\section*{Exponential approach to saturation of a surface-peaked implant}

\subsection*{Conventions and premises}

The target is a laterally uniform half-space. The coordinate $z$ is fixed to the solid and points inward from the initial surface. Sputtering and etching move the surface to $z=h(t)$, with $h(0)=0$. The distance $h$ is the recess, and $v=dh/dt$ is the recession speed. The depth below the current surface is $x=z-h(t)\ge 0$.

The implanted flux $F$ counts the dopant atoms that come to rest in the solid per unit area and time; reflected atoms are not counted. With $C(x,t)$ the number of dopant atoms per unit volume, the delivered dose $\Phi$ and the retained dose $D$ are
\begin{equation}
\Phi(t)=\int_0^t F\,dt',\qquad D(t)=\int_0^\infty C(x,t)\,dx .
\end{equation}
The results hold under the following premises.
\begin{itemize}
\item[P1.] The solid contains none of the implanted dopant at $t=0$.
\item[P2.] An implanted atom stops at once, at a depth $x$ drawn from a normalised density $g(x)$ with finite mean $R_p$. This density depends neither on time nor on what has already been implanted.
\item[P3.] A stopped atom keeps its coordinate $z$: there is no diffusion, recoil mixing or swelling.
\item[P4.] The surface removes each dopant atom that it reaches. There is no segregation or redeposition.
\item[P5.] $F$ and $v$ are positive constants unless a problem says otherwise.
\end{itemize}

\subsection*{Problem 1. Balance in the frame of the surface}

Derive the evolution equations for $C$ and $D$.

\textbf{Solution.} In the frame of the solid the concentration is $N(z,t)=C(z-h(t),t)$. By P2 and P3 it changes at a fixed point $z>h$ by deposition alone, so $\partial_t N=Fg(z-h)$. The chain rule gives $\partial_t N=\partial_t C-v\,\partial_x C$. Hence
\begin{equation}\label{eq:pde}
\frac{\partial C}{\partial t}=v\,\frac{\partial C}{\partial x}+F\,g(x),\qquad C(x,0)=0 .
\end{equation}
The characteristics $x+h(t)=\text{const}$ run toward the surface and leave the domain there (P4). The initial condition therefore fixes the solution, and no boundary value is imposed at $x=0$.

Integrate \eqref{eq:pde} over $x$, with $\int_0^\infty g\,dx=1$ and $C\to0$ at large depth:
\begin{equation}\label{eq:balance}
\frac{dD}{dt}=F-v\,C(0,t).
\end{equation}
The loss term is the dopant content of the layer removed per unit time. Neither equation requires $F$ or $v$ to be constant.

\subsection*{Problem 2. Arbitrary stopping profile}

Express $C$ and $D$ through the probability of stopping deeper than $x$,
\begin{equation}
G(x)=\int_x^\infty g(u)\,du ,
\end{equation}
and find the long-time limits of the dose and of the surface concentration.

\textbf{Solution.} An atom that arrived at time $t'$ and lies at depth $x$ at time $t$ stopped at depth $x+v(t-t')$. Summing over arrival times gives
\begin{equation}\label{eq:Cgen}
C(x,t)=F\int_0^t g\bigl(x+v(t-t')\bigr)\,dt'
=\frac{F}{v}\bigl[G(x)-G(x+vt)\bigr].
\end{equation}
This solves \eqref{eq:pde}: it vanishes at $t=0$, and $\partial_tC=Fg(x+vt)$ while $v\,\partial_xC=Fg(x+vt)-Fg(x)$.

Since $G(0)=1$, the surface concentration is $(F/v)[1-G(vt)]$. Equation \eqref{eq:balance} becomes
\begin{equation}\label{eq:Dgen}
\frac{dD}{dt}=F\,G(vt),\qquad D(t)=\frac{F}{v}\int_0^{vt}G(u)\,du .
\end{equation}
Integration by parts gives $\int_0^\infty G\,du=\int_0^\infty u\,g(u)\,du=R_p$. The boundary term vanishes because $uG(u)\le\int_u^\infty x\,g(x)\,dx\to0$. Thus, as $t\to\infty$,
\begin{equation}\label{eq:limits}
D\to D_\infty=\frac{FR_p}{v},\qquad C(0,t)\to\frac{F}{v}.
\end{equation}
An atom stopped at depth $x$ stays in the solid for a time $x/v$. The saturation dose is therefore the flux times the mean residence time $R_p/v$.

\subsection*{Problem 3. Exponential stopping profile}

Take the surface-peaked density
\begin{equation}\label{eq:g}
g(x)=\frac{1}{L}\,e^{-x/L}.
\end{equation}
(a) Find $C$ and $D$. (b) Find the retained fraction $\eta=D/\Phi$ and the time needed to reach a given dose. (c) Find the depth at which $C$ equals a uniform background doping $N_B$.

\textbf{Solution.} (a) Here $G(x)=e^{-x/L}$ and $R_p=L$. Because $G(x+vt)=G(x)\,G(vt)$, the solution \eqref{eq:Cgen} factorises:
\begin{equation}\label{eq:C}
C(x,t)=\frac{F}{v}\left(1-e^{-vt/L}\right)e^{-x/L}.
\end{equation}
The profile stays exponential, with decay length $L$, while its amplitude grows. Integration over depth gives the retained dose,
\begin{equation}\label{eq:D}
\boxed{\,D(t)=\frac{FL}{v}\left(1-e^{-vt/L}\right)}
\end{equation}
Define the time constant, the saturation dose and the reduced recess by
\begin{equation}\label{eq:scales}
\tau=\frac{L}{v},\qquad D_\infty=F\tau,\qquad \theta=\frac{t}{\tau}=\frac{h}{L}.
\end{equation}
Then $D=D_\infty(1-e^{-\theta})$ and $C=D\,g(x)$. In particular $C(0,t)=D/L$, so \eqref{eq:balance} reads $dD/dt=F-D/\tau$: the loss is of first order in the retained dose.

(b) With $\Phi=Ft$,
\begin{equation}\label{eq:eta}
\eta(\theta)=\frac{1-e^{-\theta}}{\theta}=\int_0^1e^{-\theta y}\,dy
=1-\frac{\theta}{2}+\frac{\theta^2}{6}-\dots
\end{equation}
The integral form shows that $\eta$ decreases with $\theta$. For $\theta\to0$ the retained dose approaches the delivered dose; for large $\theta$, $\eta$ falls as $1/\theta$. Inverting \eqref{eq:D},
\begin{equation}\label{eq:time}
t=-\tau\ln\left(1-\frac{D}{D_\infty}\right),\qquad D<D_\infty .
\end{equation}
Coming within $1/20$ of saturation costs a recess $L\ln 20=3.00\,L$, whatever the flux.

(c) Set $(D/L)\,e^{-x/L}=N_B$. For $D/L>N_B$ the crossing lies at
\begin{equation}\label{eq:xB}
x_B=L\ln\frac{D}{LN_B}.
\end{equation}
This depth saturates at $L\ln[F/(vN_B)]$, while the position $z=x_B+vt$ of the crossing in the solid keeps advancing.

\subsection*{Problem 4. What a dose curve determines}

(a) Suppose that $D(t)=A(1-e^{-t/\tau})$ for all $t\ge0$, with positive constants $A$ and $\tau$ and an unknown $g$. Find $g$. (b) Recover $\tau$, $D_\infty$ and $F$ from two readings $D_a=D(t_a)$ and $D_b=D(2t_a)$ on such a curve.

\textbf{Solution.} (a) By \eqref{eq:Dgen}, $F\,G(vt)=(A/\tau)\,e^{-t/\tau}$. At $t=0$ this gives $A=F\tau$. It follows that $G(u)=e^{-u/(v\tau)}$, and $g=-dG/du$ is the density \eqref{eq:g} with $L=v\tau$. Under P1--P5, a single-exponential approach to saturation is thus equivalent to an exponential stopping profile.

(b) The ratio of the readings is
\begin{equation}\label{eq:ratio}
r=\frac{D_b}{D_a}=\frac{1-e^{-2t_a/\tau}}{1-e^{-t_a/\tau}}=1+e^{-t_a/\tau},
\end{equation}
so $1<r<2$. Solving for the parameters,
\begin{equation}
\tau=-\frac{t_a}{\ln(r-1)},\qquad D_\infty=\frac{D_a}{2-r},\qquad F=\frac{D_\infty}{\tau}.
\end{equation}
The dose curve contains $L$ and $v$ through their ratio. A reading of the recess supplies $v=h/t$ and hence $L=v\tau$.

\subsection*{Problem 5. Dose control}

Find the first-order response of the dose \eqref{eq:D} to relative changes of $F$, $t$, $L$ and $v$ from one run to the next.

\textbf{Solution.} Write $\ln D=\ln F+\ln L-\ln v+\ln(1-e^{-\theta})$. The differential of the last term is $s\,d\ln\theta$, where
\begin{equation}\label{eq:s}
s(\theta)=\frac{\theta}{e^{\theta}-1}=\frac{e^{-\theta}}{\eta(\theta)} .
\end{equation}
With $d\ln\theta=d\ln v+d\ln t-d\ln L$,
\begin{equation}\label{eq:sens}
d\ln D=d\ln F+s\,d\ln t+(1-s)\,(d\ln L-d\ln v).
\end{equation}
The series $1/s=1+\theta/2+\theta^2/6+\dots$ has positive coefficients, so $s$ falls monotonically from 1 to 0 as $\theta$ grows.

For $\theta\to0$ the dose follows the product $Ft$ and is insensitive to $L$ and $v$. For $\theta\to\infty$ it is insensitive to $t$ and follows $FL/v$. If $F$ and $v$ change by the same small fraction, $D$ changes by $s$ times that fraction. Saturation therefore suppresses timing errors and common drifts of $F$ and $v$, but passes on a drift of $v$ alone.

\subsection*{Problem 6. Time-dependent flux and speed}

Keep the density \eqref{eq:g}, but let $F\ge0$ and $v\ge0$ depend on time. (a) Show that the profile stays exponential, and find the effect of etching without implantation. (b) Let each period $T=t_1+t_2$ consist of a pulse of length $t_1$, with flux $F_1$ and speed $v_1>0$, followed by a pause of length $t_2$, with zero flux and speed $v_2$. Find the dose $D_k$ after $k$ periods and compare it with \eqref{eq:D} at the averaged rates.

\textbf{Solution.} (a) Insert $C=D(t)\,g(x)$ into \eqref{eq:pde}. Since $dg/dx=-g/L$, the equation is satisfied if
\begin{equation}\label{eq:ode}
\frac{dD}{dt}=F(t)-\frac{v(t)}{L}\,D,\qquad D(0)=0 .
\end{equation}
By the uniqueness found in Problem 1, this product is the solution. The integrating factor $e^{h(t)/L}$ gives
\begin{equation}
D(t)=\int_0^tF(t')\,e^{-[h(t)-h(t')]/L}\,dt' .
\end{equation}
Removing a further thickness $\Delta h$ at zero flux multiplies the dose, and with it the whole profile, by a single factor:
\begin{equation}\label{eq:over}
D\;\longrightarrow\;D\,e^{-\Delta h/L}.
\end{equation}

(b) Put $\alpha=v_1t_1/L$ and $\beta=v_2t_2/L$. Integrating \eqref{eq:ode} over the pulse and applying \eqref{eq:over} to the pause gives
\begin{equation}
D_{k+1}=e^{-\beta}\left[D_k\,e^{-\alpha}+\frac{F_1L}{v_1}\left(1-e^{-\alpha}\right)\right].
\end{equation}
With $D_0=0$ the geometric series sums to
\begin{equation}
D_k=D_*\left(1-e^{-k(\alpha+\beta)}\right),\qquad
D_*=\frac{F_1L}{v_1}\,\frac{e^{\alpha}-1}{e^{\alpha+\beta}-1}.
\end{equation}
The averaged rates are $\bar F=F_1t_1/T$ and $\bar v=(v_1t_1+v_2t_2)/T$. At $t=kT$ the exponent is $k(\alpha+\beta)=\bar vt/L$, so the time constant is $L/\bar v$. Since $\bar FL/\bar v=(F_1L/v_1)\,\alpha/(\alpha+\beta)$, the amplitudes are related by
\begin{equation}
\frac{D_*}{\bar FL/\bar v}=\frac{s(\alpha+\beta)}{s(\alpha)}
=e^{-\beta}\,\frac{\eta(\alpha)}{\eta(\alpha+\beta)} .
\end{equation}
Both $s$ and $\eta$ decrease, so this ratio lies between $e^{-\beta}$ and 1. At the end of each period the pulsed dose thus falls short of \eqref{eq:D}, evaluated with $\bar F$ and $\bar v$, by a fraction of at most $1-e^{-\beta}\le\beta$.

\subsection*{Problem 7. BF$_3$ doping of germanium with rapid fluorine etching}

A germanium wafer is doped with boron from a BF$_3$ plasma for $t_p=10$ s. The bias period is $T=1$ ms. The ions are singly charged, and their time-averaged current density is $J=0.5\ \mathrm{A/m^2}$. The background donor concentration is $N_B=10^{17}\ \mathrm{cm^{-3}}$.

Model the process by P1--P4 and the following assumed parameters, each taken to be independent of $J$:
\begin{itemize}
\item host atom density $n=4 \times 10^{22}\ \mathrm{cm^{-3}}$;
\item an exponential boron stopping profile, for all ion species and energies together, with $L=5$ nm;
\item $b=0.5$ boron atoms implanted per incident ion;
\item $Y=2$ host atoms removed per incident ion;
\item chemical etching by neutral fluorine at $v_c=2$ nm/s, acting in pulses and pauses alike and adding to the ion-driven removal.
\end{itemize}
All numerical results below belong to this model.

(a) Find $F$, $v$, $\tau$ and $D_\infty$, and bound the effect of pulsing. (b) Tabulate the approach to saturation and describe the final profile. (c) Compare doubling the time with doubling the current at fixed total charge, and find the sensitivities to $t$, $J$ and $v_c$.

\textbf{Solution.} (a) With $q$ the elementary charge, the mean ion flux is $\Gamma=J/q=3.12 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$. The averaged rates, now written without bars, are
\begin{equation}\label{eq:rates}
F=b\,\Gamma,\qquad v=v_c+\frac{Y\Gamma}{n}.
\end{equation}
They come to $F=1.56 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$ and $v=2.16$ nm/s. The ion-driven share of the speed is $w=Y\Gamma/(nv)=0.0724$, so fluorine etching supplies most of the recession. From \eqref{eq:scales},
\begin{equation}
\tau=2.32\ \mathrm{s},\qquad D_\infty=3.62 \times 10^{14}\ \mathrm{cm^{-2}} .
\end{equation}
In a pause the speed is $v_c$, so $\beta<v_cT/L=4.0 \times 10^{-4}$. By Problem 6 this bounds the relative error of using averaged rates at the end of each period, for any duty cycle.

(b) Equations \eqref{eq:D}, \eqref{eq:eta} and \eqref{eq:s} give the following values.
\begin{center}
\begin{tabular}{cccccc}
\hline
$t$ (s) & $h$ (nm) & $\Phi$ (cm$^{-2}$) & $D$ (cm$^{-2}$) & $\eta$ & $s$\\
\hline
$1$ & $2.16$ & $1.56 \times 10^{14}$ & $1.27 \times 10^{14}$ & $0.812$ & $0.800$\\
$2$ & $4.31$ & $3.12 \times 10^{14}$ & $2.09 \times 10^{14}$ & $0.670$ & $0.630$\\
$5$ & $10.8$ & $7.80 \times 10^{14}$ & $3.20 \times 10^{14}$ & $0.410$ & $0.282$\\
$10$ & $21.6$ & $1.56 \times 10^{15}$ & $3.57 \times 10^{14}$ & $0.229$ & $0.0586$\\
\hline
\end{tabular}
\end{center}
By \eqref{eq:time} the dose comes within $1/20$ of saturation at $t=6.95$ s, before the process ends. At $t_p$ the reduced recess is $\theta=4.31$, and the delivered dose is $4.37$ times the retained dose. The final profile is exponential, with surface concentration $D/L=7.14 \times 10^{20}\ \mathrm{cm^{-3}}$, or $1.8$\,\% of $n$. By \eqref{eq:xB} it crosses the background at $x_B=44.4$ nm below the final surface.

(c) By \eqref{eq:ratio}, doubling the time multiplies $D$ by $1+e^{-\theta}$. The dose gains $1.3$\,\%, and the recess doubles to $43.1$ nm.

Doubling $J$ and halving the time leaves the charge and $\Phi$ unchanged. The speed becomes $2.31$ nm/s, the recess falls to $11.6$ nm, and the retained dose rises to $6.08 \times 10^{14}\ \mathrm{cm^{-2}}$, a factor of $1.70$. The integrated ion charge therefore does not determine the retained dose.

Compared with the delivered dose $Ft$, the retained dose at $J=0.5\ \mathrm{A/m^2}$ starts with the same slope but levels off toward $D_\infty$ on the time scale $\tau=2.32$ s. The figure shows both against time, together with the retained dose at $2J$ for the same $L$, $b$, $Y$, $n$ and $v_c$. Because fluorine etching supplies most of the recession, doubling the current raises the plateau by a factor of 1.87 but shortens the time constant only to 2.16 s.

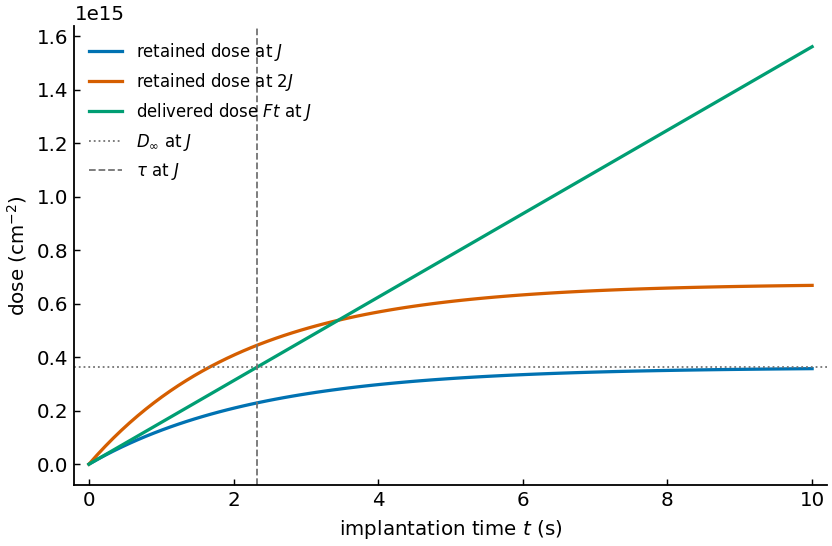

From \eqref{eq:rates}, $d\ln F=d\ln J$ and $d\ln v=w\,d\ln J+(1-w)\,d\ln v_c$. At fixed $L$, \eqref{eq:sens} becomes
\begin{equation}
d\ln D=s\,d\ln t+\bigl[1-(1-s)w\bigr]\,d\ln J-(1-s)(1-w)\,d\ln v_c .
\end{equation}
At $t_p$ the three coefficients, signs included, are $0.0586$ for the time, $0.932$ for the current and $-0.873$ for the etch speed. A relative drift of the current or of the etch speed changes the dose more than ten times as much as the same relative error in time.

\subsection*{Problem 8. Meeting a boron dose in the etched germanium}

In the model of Problem 7, with averaged rates, the target is $D_T=5.0 \times 10^{14}\ \mathrm{cm^{-2}}$. (a) Find the current density that must be exceeded to reach it. (b) Find the current density and time that reach it at a recess $h_T=5$ nm. (c) Fluorine etching continues for $t_e=1$ s after the ions are switched off. Find the dose that remains, and the current density that restores the target with the same recess $h_T$ during implantation.

\textbf{Solution.} (a) The target exceeds the $D_\infty$ of Problem 7, so no process time reaches it at that current. Write \eqref{eq:D} in terms of the recess and insert \eqref{eq:rates}:
\begin{equation}
D=\frac{b\,\Gamma\,\ell}{v_c+Y\Gamma/n},\qquad \ell=L\left(1-e^{-h/L}\right).
\end{equation}
Setting $D=D_T$ and solving for $J=q\Gamma$ gives
\begin{equation}\label{eq:design}
J=\frac{q\,v_c\,D_T}{b\,\ell-YD_T/n},\qquad\text{provided}\quad b\,\ell>\frac{YD_T}{n}.
\end{equation}
The required current decreases as $\ell$ grows, and $\ell\to L$ as $h\to\infty$. The threshold is therefore \eqref{eq:design} with $\ell=L$, namely $J_{\min}=0.712\ \mathrm{A/m^2}$.

(b) At $h=h_T$, $\ell=3.16$ nm, and the condition in \eqref{eq:design} is met. The current density is $J=1.20\ \mathrm{A/m^2}$. The speed is then $v=2.38$ nm/s, and the time is $h_T/v=2.10$ s.

(c) The further recess is $\Delta h=v_ct_e=2$ nm. By \eqref{eq:over} the dose is multiplied by $0.670$, which leaves $3.35 \times 10^{14}\ \mathrm{cm^{-2}}$.

To compensate, replace $D_T$ in \eqref{eq:design} by $D_T\,e^{\Delta h/L}=7.46 \times 10^{14}\ \mathrm{cm^{-2}}$; the condition is still met. The process then needs $J=1.98\ \mathrm{A/m^2}$ for $1.91$ s. The model wafer ends with a total recess of $7$ nm and the boron profile $(D_T/L)\,e^{-x/L}$, whose surface concentration is $1.00 \times 10^{21}\ \mathrm{cm^{-3}}$.